# Why Arrhenius fits invent compensation

Replicate simulations of one crystal can give fitted pairs $(Q,\ln D_0)$ that line up, although the crystal has a single $Q$ and a single $D_0$. This guide derives the slope of that line twice and then uses it to test a claimed compensation law. Cover the text below each **Predict** prompt until you have an answer.

## 1. The system and the conventions

A molecular-dynamics cell of aluminium, a wiring metal, contains one vacancy. The vacancy makes uncorrelated jumps of fixed length $d$ at a total rate $\nu$, so its diffusivity is $D=d^2\nu/6$. The model law is

$$D=D_0\,e^{-Q/kT},\qquad \ln D=\ln D_0-Qx,\qquad x=\frac{1}{kT},$$

with $k$ the Boltzmann constant. Logarithms are taken of numerical values in one fixed set of units.

There are $n$ temperatures, known without error and not all equal. Angle brackets are averages over these points:

$$\langle x\rangle=\frac1n\sum_i x_i,\qquad v_x=\langle x^2\rangle-\langle x\rangle^2=\frac1n\sum_i (x_i-\langle x\rangle)^2 .$$

The symbols $\mathrm{Var}$ and $\mathrm{Cov}$ refer instead to many replicas of the whole set of runs. The harmonic mean temperature $T_h$ is defined by $1/T_h=\langle 1/T\rangle$, so $\langle x\rangle=1/(kT_h)$.

The example uses $n=5$ temperatures: 500, 600, 700, 800 and 900 K.

## 2. From Poisson jumps to a common scatter

Let the jumps form a Poisson process: the count in a time $t$ has a Poisson distribution of mean $\nu t$, and counts in separate intervals are independent. Each run stops at its $m$-th jump, at time $t_m$.

**Predict.** The hot runs finish sooner than the cold ones. Does $\ln t_m$ scatter less when the crystal is hot?

The event $t_m>t$ means that fewer than $m$ jumps have occurred by time $t$:

$$P(t_m>t)=\sum_{r=0}^{m-1}\frac{(\nu t)^r}{r!}e^{-\nu t}.$$

On differentiation the sum telescopes. The scaled time $s=\nu t_m$ therefore has the density $s^{m-1}e^{-s}/(m-1)!$, which does not contain $\nu$. Since $\ln t_m=\ln s-\ln\nu$, the scatter of $\ln t_m$ is the same at every temperature.

To find its size, compute the moments

$$E[s^z]=E[e^{z\ln s}]=\frac{\Gamma(m+z)}{\Gamma(m)} .$$

The logarithm of this function generates the cumulants of $\ln s$. Its first two derivatives at $z=0$ are the mean $\psi(m)$ and the variance $\psi'(m)$, where $\psi$ is the digamma function. Hence the reading

$$y=\ln\frac{d^2}{6}+\psi(m)-\ln t_m$$

has mean $\ln D$ and variance

$$\sigma^2=\psi'(m).$$

With $m=$ 100 jumps per run, $\sigma=$ 0.100. Separate runs are taken as independent, so the readings $y_i$ have uncorrelated errors of equal variance.

## 3. Route 1: follow the errors through the estimators

Write $a=\ln D_0$. Least squares minimises

$$\sum_i (y_i-a+Qx_i)^2 .$$

Hats mark the fitted values. Setting the derivative with respect to $a$ to zero gives

$$\hat a=\langle y\rangle+\hat Q\langle x\rangle. \tag{1}$$

The fitted line passes through the centroid $(\langle x\rangle,\langle y\rangle)$.

The derivative with respect to $Q$ gives $\sum_i x_i r_i=0$, where $r_i=y_i-\hat a+\hat Qx_i$. By (1), $r_i=(y_i-\langle y\rangle)+\hat Q(x_i-\langle x\rangle)$, and $\sum_i r_i=0$. We may therefore replace $x_i$ by $x_i-\langle x\rangle$ in the condition and solve it:

$$\hat Q=-\frac{\sum_i (x_i-\langle x\rangle)\,y_i}{n v_x}. \tag{2}$$

The term in $\langle y\rangle$ dropped out because the deviations of $x$ sum to zero.

**Predict.** Raise one reading by $\sigma$ and leave the others alone. At which temperatures does this raise $\hat Q$?

Equation (2) gives a shift of the sign of $\langle x\rangle-x_i$. Points hotter than $T_h$ raise $\hat Q$, and colder points lower it. The shifts are

$$\delta Q_i=-\frac{(x_i-\langle x\rangle)\sigma}{n v_x},\qquad \delta a_i=\frac{\sigma}{n}+\langle x\rangle\,\delta Q_i .$$

| Raised reading at $T$ (K) | $\delta Q$ (meV) | $\delta\ln D_0$ |
|---|---|---|
| 500 | −8.86 | −0.133 |
| 600 | −3.05 | −0.0328 |
| 700 | 1.09 | 0.0389 |
| 800 | 4.20 | 0.0927 |
| 900 | 6.62 | 0.135 |

All five rows lie on one straight line of slope $\langle x\rangle$, because each raises $\langle y\rangle$ by the same $\sigma/n$.

Now let all readings fluctuate. Uncorrelated errors add in squares, so (2) gives

$$\mathrm{Var}(\hat Q)=\frac{\sigma^2\sum_i(x_i-\langle x\rangle)^2}{(n v_x)^2}=\frac{\sigma^2}{n v_x}. \tag{3}$$

**Predict.** Equation (1) contains two fluctuating quantities, $\langle y\rangle$ and $\hat Q$. Are they correlated?

Each reading enters $\langle y\rangle$ with weight $1/n$ and $\hat Q$ with weight $-(x_i-\langle x\rangle)/(n v_x)$. Therefore

$$\mathrm{Cov}(\langle y\rangle,\hat Q)=-\frac{\sigma^2}{n}\,\frac{\sum_i(x_i-\langle x\rangle)}{n v_x}=0 .$$

The height of the centroid and the slope through it are uncorrelated. Taking the covariance of (1) with $\hat Q$ leaves one term:

$$\boxed{\ \mathrm{Cov}(\ln \hat D_0,\hat Q)=\langle x\rangle\,\mathrm{Var}(\hat Q)\ } \tag{4}$$

The variance of (1) is

$$\mathrm{Var}(\ln\hat D_0)=\frac{\sigma^2}{n}+\langle x\rangle^2\,\mathrm{Var}(\hat Q)=\frac{\sigma^2\langle x^2\rangle}{n v_x}. \tag{5}$$

Plot $\ln\hat D_0$ upwards against $\hat Q$. The regression line of $\ln\hat D_0$ on $\hat Q$ has the slope

$$\frac{\mathrm{Cov}(\ln\hat D_0,\hat Q)}{\mathrm{Var}(\hat Q)}=\langle x\rangle=\frac{1}{kT_h}. \tag{6}$$

The vertical scatter about it has variance $\sigma^2/n$, the variance of $\langle y\rangle$.

## 4. Route 2: factorise the probability density

This route starts afresh from the joint density of the data. It uses neither the explicit estimator (2) nor any sum of weights. Let the errors $e_i$ be independent and normal, with mean zero and variance $\sigma^2$. Their joint density is proportional to $\exp(-\sum_i e_i^2/2\sigma^2)$.

Call the errors of the fitted parameters $\alpha=\hat a-a$ and $q=\hat Q-Q$. Subtracting the true line from the data gives

$$e_i=r_i+(\alpha-qx_i),$$

where $r_i$ is again the residual from the fitted line.

**Predict.** When you square and sum this expression, what happens to the cross term?

At the least-squares minimum the residuals are orthogonal to every straight line in $x$: $\sum_i r_i=0$ and $\sum_i r_ix_i=0$. The cross term vanishes, and

$$\sum_i e_i^2=\sum_i r_i^2+\sum_i(\alpha-qx_i)^2 .$$

The errors $e_i$ are related to $\alpha$, $q$ and $n-2$ orthonormal coordinates of the residual vector by a linear map. Its Jacobian is constant. The density therefore factorises, and integrating out the residual coordinates leaves

$$p(\alpha,q)\propto\exp\!\Big[-\frac{1}{2\sigma^2}\sum_i(\alpha-qx_i)^2\Big].$$

**Predict.** Which combination of $\alpha$ and $q$ removes the mixed product $\alpha q$ from the exponent?

Completing the square gives

$$\sum_i(\alpha-qx_i)^2=n\big(\alpha^2-2\alpha q\langle x\rangle+q^2\langle x^2\rangle\big)=n\big[(\alpha-\langle x\rangle q)^2+v_xq^2\big].$$

Put $u=\alpha-\langle x\rangle q$. The change from $(\alpha,q)$ to $(u,q)$ has unit Jacobian, and the density becomes a product of two normal densities. So $u$ and $q$ are independent, with

$$\mathrm{Var}(u)=\frac{\sigma^2}{n},\qquad \mathrm{Var}(q)=\frac{\sigma^2}{n v_x}.$$

The second of these is (3). Since $\alpha=u+\langle x\rangle q$,

$$\mathrm{Cov}(\alpha,q)=\langle x\rangle\,\mathrm{Var}(q),$$

which is (4). At fixed $q$ the mean of $\alpha$ is $\langle x\rangle q$. The conditional means form a straight line through the true parameter pair, with slope $1/(kT_h)$.

## 5. What each route assumes

**Both routes** take the temperatures as known without error and not all equal, the errors as having mean zero and one variance $\sigma^2$, and the fit as unweighted.

**Route 1** needs uncorrelated errors. It uses no further property of their distribution, so it applies directly to the logarithmic waiting times of section 2. It delivers variances and covariances.

**Route 2** needs independent normal errors. It delivers more: the full joint density and the independence of $u$ and $q$. The logarithmic waiting times are not normal, since their third cumulant has the magnitude $|\psi''(m)|=2\sum_{r\ge0}(m+r)^{-3}>0$. For these runs, Route 2 describes a substitute model with normal noise of the same variance. Route 1 shows that the substitute has the same covariance matrix.

Neither covariance matrix contains the true $Q$ or $D_0$. That is why no migration energy of aluminium had to be supplied.

## 6. Put in the numbers

**Predict.** Is the temperature read from the slope equal to the arithmetic mean of the five run temperatures?

The slope is $\langle x\rangle=$ 17.3 per eV, which corresponds to $T_h=$ 671 K. The arithmetic mean is 700 K, which is higher.

The standard deviation of $\hat Q$ is 12.3 meV, and that of $\ln\hat D_0$ is 0.217. The vertical scatter about the line has a standard deviation of 0.0448.

**Predict.** Does collecting more jumps per run make the correlation weaker?

From (3), (4) and (5), the correlation coefficient is

$$\rho=\frac{\mathrm{Cov}(\ln\hat D_0,\hat Q)}{\sqrt{\mathrm{Var}(\ln\hat D_0)\,\mathrm{Var}(\hat Q)}}=\frac{\langle x\rangle}{\sqrt{\langle x^2\rangle}} .$$

The scatter $\sigma$ cancels. More jumps shrink the cloud of fitted pairs but leave its correlation unchanged. Here $\rho=$ 0.978.

The choice of regression also matters. If $\hat Q$ is regressed on $\ln\hat D_0$ and the line is drawn on the same axes, its slope is

$$\frac{\mathrm{Var}(\ln\hat D_0)}{\mathrm{Cov}(\ln\hat D_0,\hat Q)}=\frac{\langle x^2\rangle}{\langle x\rangle}=\frac{1}{\rho^2kT_h}.$$

This line gives a temperature $\rho^2T_h=$ 642 K. The statement "slope $1/(kT_h)$" belongs to the regression of $\ln\hat D_0$ on $\hat Q$.

## 7. False compensation and a test for it

A compensation law claims $\ln D_0=\text{const}+Q/(kT_c)$ across a series of samples. Equation (6) shows that identical samples produce such a line from errors alone, with $T_c=T_h$.

Now let the samples differ. Over the series, the true $Q$ has variance $V$, and the true $\ln D_0$ has covariance $C$ with it. All samples are run at the same temperatures, and their fit errors are uncorrelated with the true values. Write $v=\mathrm{Var}(\hat Q)$ for the error variance (3). Covariances add, so the observed slope is

$$\beta_{\rm obs}=\frac{C+\langle x\rangle v}{V+v}. \tag{7}$$

**Predict.** Suppose $Q$ truly varies while $D_0$ is the same in every sample. Does the plot still suggest compensation?

With $C=0$, equation (7) gives a positive slope and an apparent compensation temperature

$$T_{\rm app}=T_h\Big(1+\frac{V}{v}\Big).$$

For a model series of crystals with an assumed true spread $\sqrt V=$ 10 meV, this is 1120 K. The series contains no compensation at all, yet the regression reports one.

The plot below shows $T_{\rm app}$ against the true spread $\sqrt V$ for three jump counts $m$, with $C=0$ and the five run temperatures held fixed. Every curve starts at $T_h=$ 671 K, where the samples are identical, and rises as the true spread grows. The rise is steeper for more jumps per run, because the error variance $v$ is then smaller.

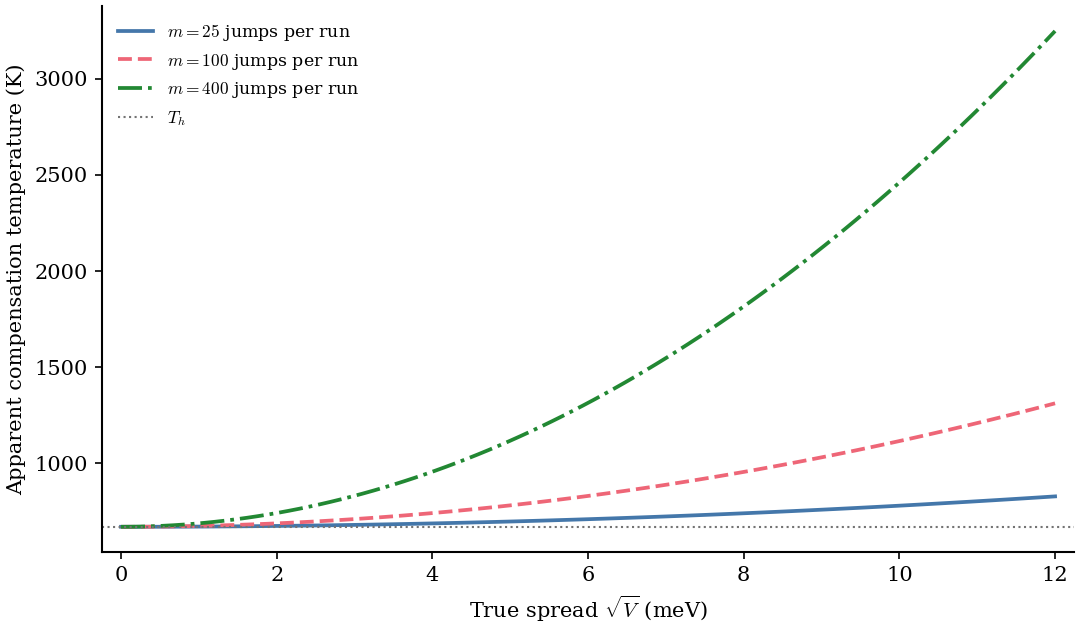

A better plot replaces $\ln\hat D_0$ by the fitted value at the harmonic mean temperature, $\ln\hat D(T_h)=\ln\hat D_0-\langle x\rangle\hat Q=\langle y\rangle$. Its covariance with $\hat Q$ over the series is

$$\mathrm{Cov}(\ln\hat D(T_h),\hat Q)=C+\langle x\rangle v-\langle x\rangle(V+v)=C-\langle x\rangle V .$$

The error variance $v$ has cancelled. For identical samples the result is zero, so a nonzero covariance requires true variation between samples. The converse fails: a real law with $C=\langle x\rangle V$, that is $T_c=T_h$, also gives zero.

## 8. Last step: unequal jump counts

Let the runs stop at different planned counts $m_i$. The variances $\sigma_i^2=\psi'(m_i)$ then differ, and the fit uses weights $w_i=1/\sigma_i^2$.

**Predict.** Which average of $x$ replaces $\langle x\rangle$ in the slope?

Define $W=\sum_iw_i$, $\langle x\rangle_w=\sum_iw_ix_i/W$, and $\langle y\rangle_w$ likewise. Minimising $\sum_iw_i(y_i-a+Qx_i)^2$ by the steps of Route 1 gives

$$\hat a=\langle y\rangle_w+\hat Q\langle x\rangle_w,\qquad \hat Q=-\frac{\sum_iw_i(x_i-\langle x\rangle_w)y_i}{\sum_iw_i(x_i-\langle x\rangle_w)^2}.$$

In $\mathrm{Cov}(\langle y\rangle_w,\hat Q)$ each term carries $w_i^2\sigma_i^2=w_i$. The sum is proportional to $\sum_iw_i(x_i-\langle x\rangle_w)=0$. The slope is therefore $\langle x\rangle_w$, and the temperature it gives is the weighted harmonic mean.

For planned counts of 20, 40, 100, 200 and 400 jumps, from the coldest run to the hottest, that temperature is 806 K. It lies above the unweighted $T_h$, because the hot runs carry more weight.